\section*{Delay-optimal width ratio of an oxide-$n$, tellurium-$p$ inverter chain}

\textbf{Student:} An inverter has an $n$-channel oxide transistor of width $W_n$ and a $p$-channel tellurium transistor of width $W_p$. With equal lengths, gate capacitances and overdrives, each current is proportional to mobility times width. The currents match when $\mu_n W_n=\mu_p W_p$. Define
\begin{equation}
b=\frac{W_p}{W_n},\qquad r=\frac{\mu_n}{\mu_p},
\label{eq:defs}
\end{equation}
and matching means $b=r$. Both edges are then equally fast, so that must be the fastest chain.

\textbf{Lecturer:} Equal edges and a small average delay are two different demands. The average is smallest at $b=\sqrt r$. To prove it, we need premises:
\begin{enumerate}
\item All stages are identical. Both channels have length $L$, gate capacitance per area $c_g$ and a constant mobility.
\item Both thresholds have the magnitude $V_T$, and the gates swing between the rails $0$ and $V_{DD}$. Both overdrives are therefore $V_{DD}-V_T=sV_{DD}$, and we take $1/2\le s<1$.
\item The load of a stage is proportional to the total gate width, with a constant $\kappa$ that depends on neither width nor voltage:
\begin{equation}
C_L=\kappa c_g L\,(W_n+W_p).
\label{eq:load}
\end{equation}
\item The delay of a stage is the time its output takes from a rail to $V_{DD}/2$ after a step at its input. The transistor that is switched off carries no current. The delay of the chain is the sum of its stage delays.
\item The transistor that is switched on follows the gradual-channel law with a constant current beyond pinch-off. With $x=|V_{DS}|/V_{DD}$,
\begin{equation}
I=\mu c_g\frac{W}{L}V_{DD}^2 f(x),\qquad f(x)=s\,m-\frac{m^2}{2},\qquad m=\min(x,s).
\label{eq:current}
\end{equation}
\end{enumerate}

\textbf{Student:} The current changes while the output moves. How can you compare the edges by mobility and width alone?

\textbf{Lecturer:} By integrating over the edge. When the output falls, the $n$-channel transistor discharges the load, and $x=V_{\mathrm{out}}/V_{DD}$. Charge conservation gives
\begin{equation}
C_LV_{DD}\frac{dx}{dt}=-\mu_n c_g\frac{W_n}{L}V_{DD}^2f(x).
\label{eq:ode}
\end{equation}
We separate the variables and integrate from $x=1$ down to $x=1/2$:
\begin{equation}
t_n=\frac{C_L L}{\mu_n c_g W_nV_{DD}}\,\theta,\qquad
\theta=\int_{1/2}^{1}\frac{dx}{f(x)}.
\label{eq:tn}
\end{equation}
When the output rises, the voltage across the $p$-channel transistor is $V_{DD}-V_{\mathrm{out}}$. With $x=(V_{DD}-V_{\mathrm{out}})/V_{DD}$, the equation has the same form and the same limits, so
\begin{equation}
t_p=\frac{C_L L}{\mu_p c_g W_pV_{DD}}\,\theta.
\label{eq:tp}
\end{equation}

\textbf{Student:} Unless $\theta$ hides a width.

\textbf{Lecturer:} Evaluate it. For $x\ge s$ the integrand is $2/s^2$. For $x\le s$, partial fractions give
\begin{equation}
\frac{1}{sx-x^2/2}=\frac1s\left(\frac1x+\frac{1}{2s-x}\right),
\label{eq:fractions}
\end{equation}
whose antiderivative is $\frac1s\ln\frac{x}{2s-x}$. This vanishes at $x=s$ and equals $-\frac1s\ln(4s-1)$ at $x=1/2$. Adding the two parts,
\begin{equation}
\theta=\frac{2(1-s)}{s^2}+\frac{\ln(4s-1)}{s}.
\label{eq:theta}
\end{equation}
It depends on $s$ alone. Equal overdrives give both edges the same $\theta$, and no width enters.

\textbf{Student:} Then $t_n$ contains $1/W_n$ and $t_p$ contains $1/W_p$. I could make both transistors wider and speed up both edges.

\textbf{Lecturer:} The load grows with them. Insert \eqref{eq:load} into \eqref{eq:tn} and \eqref{eq:tp}, and use \eqref{eq:defs}:
\begin{equation}
t_n=t_0(1+b),\qquad t_p=t_0(1+b)\frac rb,\qquad t_0=\frac{\kappa L^2\theta}{\mu_nV_{DD}}.
\label{eq:edges}
\end{equation}
The gate capacitance per area has cancelled, and the widths survive only as their ratio. Doubling both widths doubles the current and the load, and the delay stays put.

\textbf{Student:} Why average the two edges? A signal is one edge, not two.

\textbf{Lecturer:} An inverter reverses the edge, so rising and falling outputs alternate along the chain. For an even number $N$ of stages, $N/2$ outputs fall and $N/2$ rise, whichever edge enters. The chain delay is
\begin{equation}
T=\frac N2(t_n+t_p)=N\bar t,\qquad \bar t=\frac{t_n+t_p}{2}.
\label{eq:chain}
\end{equation}
Minimising $\bar t$ therefore minimises the delay of the whole chain. From \eqref{eq:edges},
\begin{equation}
\bar t=\frac{t_0}{2}D(b),\qquad D(b)=(1+b)\left(1+\frac rb\right)=1+r+b+\frac rb.
\label{eq:D}
\end{equation}

\textbf{Student:} I still see no reason to leave $b=r$. It makes the second bracket equal to $2$, which looks tidy.

\textbf{Lecturer:} Read the four terms of the sum as drivers and loads. The term $1$ is the $n$-channel transistor driving $n$-channel gates, and $r$ is the $p$-channel transistor driving $p$-channel gates. Neither depends on $b$. The term $b$ is the $n$-channel transistor driving $p$-channel gates, and $r/b$ is the reverse. A wider $p$-channel transistor raises the first of these cross terms and lowers the second. Their product is fixed at $r$, so we complete a square:
\begin{equation}
D(b)=(1+\sqrt r)^2+\left(\sqrt b-\sqrt{\frac rb}\right)^2.
\label{eq:square}
\end{equation}
Expanding the squares gives $1+2\sqrt r+r$ and $b-2\sqrt r+r/b$, and their sum is \eqref{eq:D}. The second square is never negative. For positive $b$ it vanishes only when $b=r/b$. Hence
\begin{equation}
b_{\mathrm{opt}}=\sqrt r=\sqrt{\frac{\mu_n}{\mu_p}},\qquad
\bar t_{\min}=\frac{t_0}{2}(1+\sqrt r)^2.
\label{eq:opt}
\end{equation}
This is the minimum over all positive width ratios, and it is the only one.

\textbf{Student:} Let me test it with a derivative. I get
\begin{equation}
\frac{dD}{db}=1-\frac{r}{b^2},
\label{eq:slope}
\end{equation}
which is zero at $b=\sqrt r$. At $b=r$ it is $1-1/r$.

\textbf{Lecturer:} So the matched inverter has a nonzero slope unless $r=1$. If $r<1$, the slope there is negative, and widening the $p$-channel transistor shortens the average delay. If $r>1$, the slope is positive, and narrowing it helps. In both cases the optimum lies between $r$ and $1$.

\textbf{Student:} How much does matching cost?

\textbf{Lecturer:} At $b=r$ we have $D(r)=2(1+r)$. Subtract the minimum:
\begin{equation}
D(r)-(1+\sqrt r)^2=(1-\sqrt r)^2,
\label{eq:excess}
\end{equation}
so the relative excess of the average delay is
\begin{equation}
\frac{\bar t(r)}{\bar t_{\min}}-1=\left(\frac{1-\sqrt r}{1+\sqrt r}\right)^2.
\label{eq:penalty}
\end{equation}
There is also a symmetry: replacing $b$ by $r/b$ exchanges the cross terms and leaves $D$ unchanged. Since $b=r$ then becomes $b=1$, equal currents and equal widths give the same average delay.

\textbf{Student:} Then is $b=r$ optimal for nothing at all?

\textbf{Lecturer:} It is optimal for the slower edge. By \eqref{eq:edges}, the larger of the two delays is
\begin{equation}
t_{\max}=t_0(1+b)\max\left(1,\frac rb\right).
\label{eq:worst}
\end{equation}
For $b\le r$ this is $t_0(r+r/b)$, which falls as $b$ grows. For $b\ge r$ it is $t_0(1+b)$, which rises. The minimum is at $b=r$. Your rule answers the question of the slowest single stage, and the square root answers the question of the chain.

At the square-root ratio the edges differ:
\begin{equation}
\frac{t_p}{t_n}=\frac{r}{b_{\mathrm{opt}}}=\sqrt r.
\label{eq:edge-ratio}
\end{equation}
The transistor with the higher mobility produces the faster edge, even though it is the narrower one.

\textbf{Student:} Suppose a wire to the next tier adds a capacitance $C_w$ that does not scale with the gates. Does the square root survive?

\textbf{Lecturer:} It survives with a changed argument. Now the absolute width matters, so hold $W_n$ fixed and define $w=C_w/(\kappa c_gLW_n)$. The load becomes $\kappa c_gLW_n(1+w+b)$, and $D$ is replaced by
\begin{equation}
D_w(b)=(1+w+b)\left(1+\frac rb\right)=1+w+r+b+\frac{r(1+w)}{b}.
\label{eq:wire}
\end{equation}
The two terms that vary with $b$ now have the product $r(1+w)$. The same completion of the square gives
\begin{equation}
b_{\mathrm{opt}}=\sqrt{r(1+w)}.
\label{eq:wireopt}
\end{equation}
The wire adds load without adding $p$-channel gate width, so it favours a wider $p$-channel transistor. Setting $w=0$ returns \eqref{eq:opt}.

\textbf{Student:} Put numbers in, without the wire. I want to see whether the difference shows.

\textbf{Lecturer:} Take a model inverter with an InGaZnO $n$-channel of assumed mobility 10 cm$^2$/(V\,s) and a selenium-alloyed tellurium $p$-channel of assumed mobility 15 cm$^2$/(V\,s). The other parameters are assumed too: $L=100$ nm, $W_n=200$ nm, $V_{DD}=2$ V, $V_T=0.5$ V and $\kappa=2$. Then
\begin{equation}
r=0.667,\qquad b_{\mathrm{opt}}=\sqrt r=0.816,\qquad W_p=b_{\mathrm{opt}}W_n=163\ \mathrm{nm}.
\label{eq:num-ratio}
\end{equation}
The overdrive fraction is $s=0.750$, which satisfies the second premise, and \eqref{eq:theta} gives $\theta=1.813$. With these, \eqref{eq:edges} gives $t_0=18.13$ ps. The two designs compare as follows:
\begin{center}
\begin{tabular}{lccc}
Width ratio & $t_n$ (ps) & $t_p$ (ps) & $\bar t$ (ps)\\
\hline
$b=\sqrt r$ & 32.93 & 26.89 & 29.91\\
$b=r$ & 30.22 & 30.22 & 30.22
\end{tabular}
\end{center}

\textbf{Student:} So matching lengthens the average by 1.02\,\%. And my matched design has the faster falling edge.

\textbf{Lecturer:} Yes, because its $p$-channel gates are narrower and load the $n$-channel transistor less. Its rising edge is slower, and that loss outweighs the gain. For this model chain, the shortest total delay requires $W_p/W_n=0.816$, whereas the shortest worst edge requires $W_p/W_n=0.667$.

Where do the two optima lie on the delay curves? The plot shows $t_n$, $t_p$ and $\bar t$ against the width ratio $b$ for the model inverter without the wire, with $r=0.667$ and $t_0=18.13$ ps held fixed. The edges cross at $b=r$, where the slower of the two is fastest, while the average has its shallow minimum to the right of the crossing, at $b=\sqrt r$.

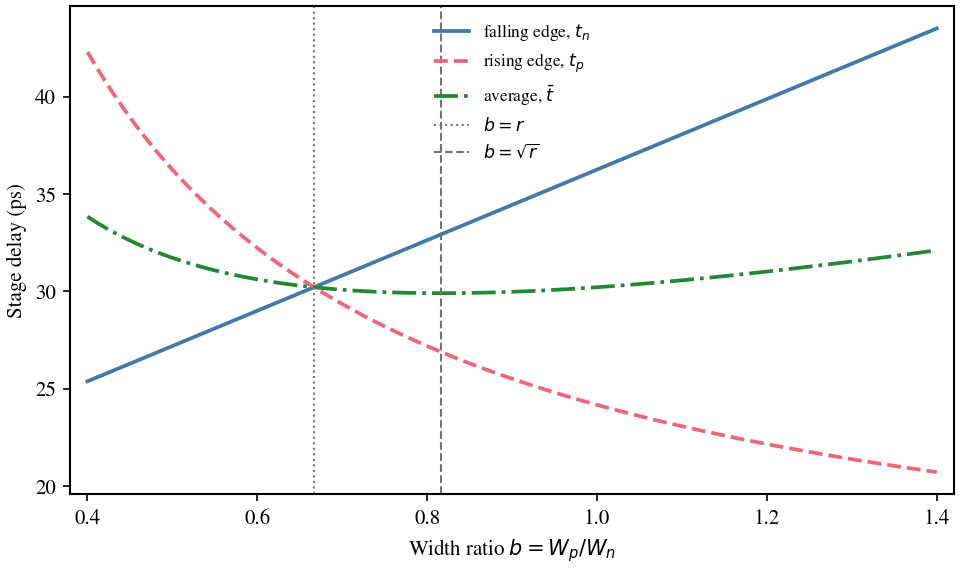

